Residual chlorine against ion dose on exposed GaN

PROBLEM

A GaN surface carries a chlorinated layer, which a beam of Ar ions of energy E = 70 eV removes. The ion flux, counted per unit area of the surface, is J = 5 × 10¹⁴ cm⁻² s⁻¹. The removal step begins at full coverage, and no chlorine is supplied during it.

The surface is treated as a model system with these premises:

• The layer consists of small patches of equal chlorine content. A patch is either intact or gone, and where it is gone the GaN substrate is exposed.
• The full layer holds n₀ = 10¹⁵ cm⁻² chlorine atoms (assumed).
• An ion that lands on an intact patch removes on average Y = 0.2 chlorine atoms (assumed). An ion that lands on exposed substrate removes none.
• Ions land uniformly and at random. Removed chlorine does not return, and none is driven into the substrate.

Let F be the ion dose, in ions per unit area of the whole surface, and let r be the fraction of the initial chlorine that remains. Let D be the part of F that lands on substrate already exposed, also counted per unit area of the whole surface.

(a) Derive r(F). Find the dose and the time that leave r₁ = 0.05.
(b) Derive D as a function of r. Evaluate it for r₁, together with the energy that these ions carry to the exposed substrate.
(c) The target is tightened to r₂ = 0.01. Find the additional dose on exposed substrate.
(d) The dose on exposed substrate may not exceed Dmax = 1.5 × 10¹⁶ cm⁻². Find the smallest residual chlorine fraction that can be reached, and the time at which the beam must be stopped.

SOLUTION

(a) Decay of the layer

All patches hold equal amounts of chlorine, so the remaining chlorine fraction r is also the fraction of the surface that is still covered. Of a small dose dF, the part r dF lands on intact patches and removes Y r dF chlorine atoms per unit area. The chlorine content per unit area is n₀r, hence

n₀ dr = −Y r dF.

With the removal cross-section s = Y/n₀ this becomes dr/dF = −s r. The initial condition r(0) = 1 gives

r(F) = exp(−sF), or F = ln(1/r)/s.

The cross-section is

s = 0.2 / (10¹⁵ cm⁻²) = 2.00 × 10⁻¹⁶ cm².

For r₁ = 0.05 the dose is

F₁ = ln(1/0.05) / (2.00 × 10⁻¹⁶ cm²) = 1.498 × 10¹⁶ cm⁻²,

and the time is

t₁ = F₁/J = (1.498 × 10¹⁶ cm⁻²) / (5 × 10¹⁴ cm⁻² s⁻¹) = 30.0 s.

(b) Dose on exposed substrate

When the dose has reached F′, the exposed fraction of the surface is 1 − exp(−sF′). This fraction of the next increment dF′ lands on substrate. Integration from 0 to F gives

D = ∫₀ᶠ [1 − exp(−sF′)] dF′ = F − [1 − exp(−sF)]/s.

Inserting F = ln(1/r)/s and exp(−sF) = r yields

D(r) = [ln(1/r) − 1 + r]/s.

A chlorine balance confirms the result. The dose on intact patches is F − D = (1 − r)/s. Multiplied by Y, it removes Y(1 − r)/s = n₀(1 − r) chlorine atoms per unit area, which is the amount that has left the surface.

For r₁ = 0.05:

D₁ = [ln(1/0.05) − 1 + 0.05] / (2.00 × 10⁻¹⁶ cm²) = 1.023 × 10¹⁶ cm⁻².

This is a share D₁/F₁ = 0.683 of the whole dose. The energy carried to the exposed substrate, per unit area of the whole surface, is

E D₁ = (70 eV)(1.023 × 10¹⁶ cm⁻²) = 7.16 × 10¹⁷ eV cm⁻² = 0.115 J cm⁻².

A patch of substrate stays exposed once it is cleared, so all of D₁ has landed on the fraction 1 − r₁ that is bare at the end. The mean dose received per unit area of that bare substrate is therefore

D₁/(1 − r₁) = 1.077 × 10¹⁶ cm⁻².

(c) Cost of a lower residue

For r₂ = 0.01 the same formula gives

D₂ = [ln(1/0.01) − 1 + 0.01] / (2.00 × 10⁻¹⁶ cm²) = 1.808 × 10¹⁶ cm⁻².

The additional dose on exposed substrate is

D₂ − D₁ = [ln(r₁/r₂) − (r₁ − r₂)]/s = 7.847 × 10¹⁵ cm⁻².

The whole dose rises by

F₂ − F₁ = ln(r₁/r₂)/s = 8.047 × 10¹⁵ cm⁻².

A share of 0.975 of the added ions thus lands on substrate that is already bare.

The derivative of D(r) states the trade-off locally:

−dD/dr = (1/r − 1)/s.

This is the dose on exposed substrate paid per unit decrease of the chlorine fraction. It grows as r falls: it is 9.50 × 10¹⁶ cm⁻² at r₁ and 4.95 × 10¹⁷ cm⁻² at r₂.

(d) Smallest residue within the dose limit

The limit lies between D₁ and D₂, so the target r₁ is allowed and the target r₂ is not. Since dD/dr is negative for 0 < r < 1, the smallest allowed fraction is reached when D equals Dmax:

ln(1/r) − 1 + r = s Dmax.

The right-hand side is the pure number

s Dmax = (2.00 × 10⁻¹⁶ cm²)(1.5 × 10¹⁶ cm⁻²) = 3.

Rearranged, the condition reads r − ln r = 1 + s Dmax. Taking the exponential of the negative of both sides gives

r exp(−r) = exp(−1 − s Dmax).

With w = −r this is w exp(w) = −exp(−1 − s Dmax). The required root has −1 < w < 0 and lies on the principal branch W₀ of the Lambert function, the inverse of w exp(w) for w ≥ −1. Therefore

rmin = −W₀(−exp(−1 − s Dmax)) = 0.01866.

Back-substitution gives ln(1/rmin) − 1 + rmin = 3, in agreement with s Dmax.

The whole dose F is compared here with its part D on exposed substrate, both plotted against the remaining chlorine fraction r for s = 2.00 × 10⁻¹⁶ cm². Near r = 1 the dose D is much smaller than F, but towards small r it rises almost as steeply, since nearly every further ion lands on bare substrate. The curve of D meets the limit Dmax at rmin, and any smaller residue lies above the limit.

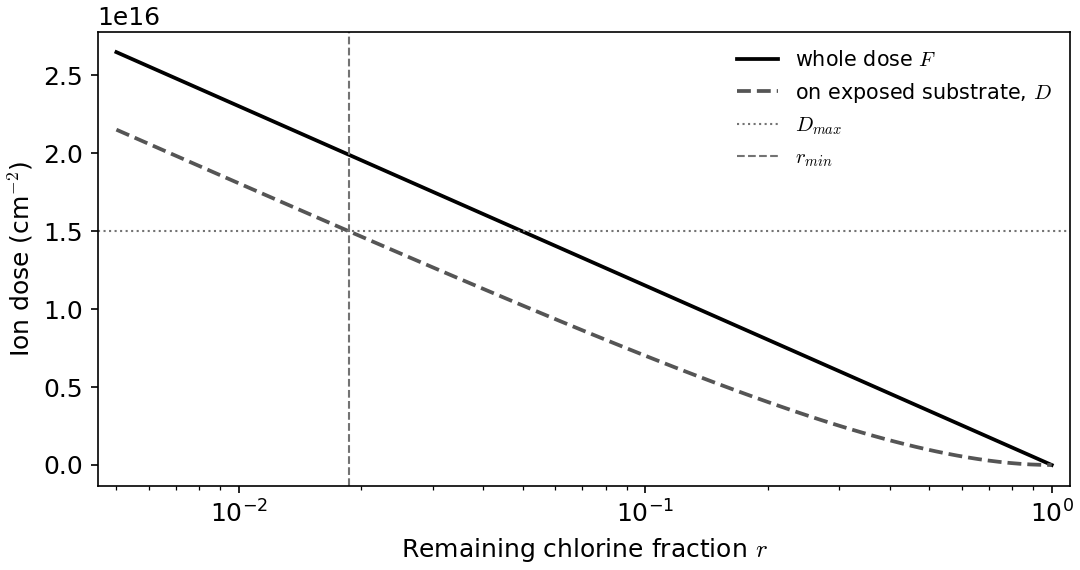

The whole dose at this point is

F₃ = ln(1/rmin)/s = 1.991 × 10¹⁶ cm⁻²,

and the beam must be stopped at

t₃ = F₃/J = (1.991 × 10¹⁶ cm⁻²) / (5 × 10¹⁴ cm⁻² s⁻¹) = 39.8 s.

The chlorine left on the surface is then

n₀ rmin = (10¹⁵ cm⁻²)(0.01866) = 1.87 × 10¹³ cm⁻².

ANSWERS

These values belong to the model with the assumed n₀ and Y.

(a) r = exp(−sF) with s = Y/n₀; F₁ = 1.50 × 10¹⁶ cm⁻², t₁ = 30.0 s.
(b) D = [ln(1/r) − 1 + r]/s; D₁ = 1.02 × 10¹⁶ cm⁻², carrying 0.115 J cm⁻².
(c) D₂ − D₁ = 7.85 × 10¹⁵ cm⁻².
(d) rmin = 0.0187, reached at t₃ = 39.8 s.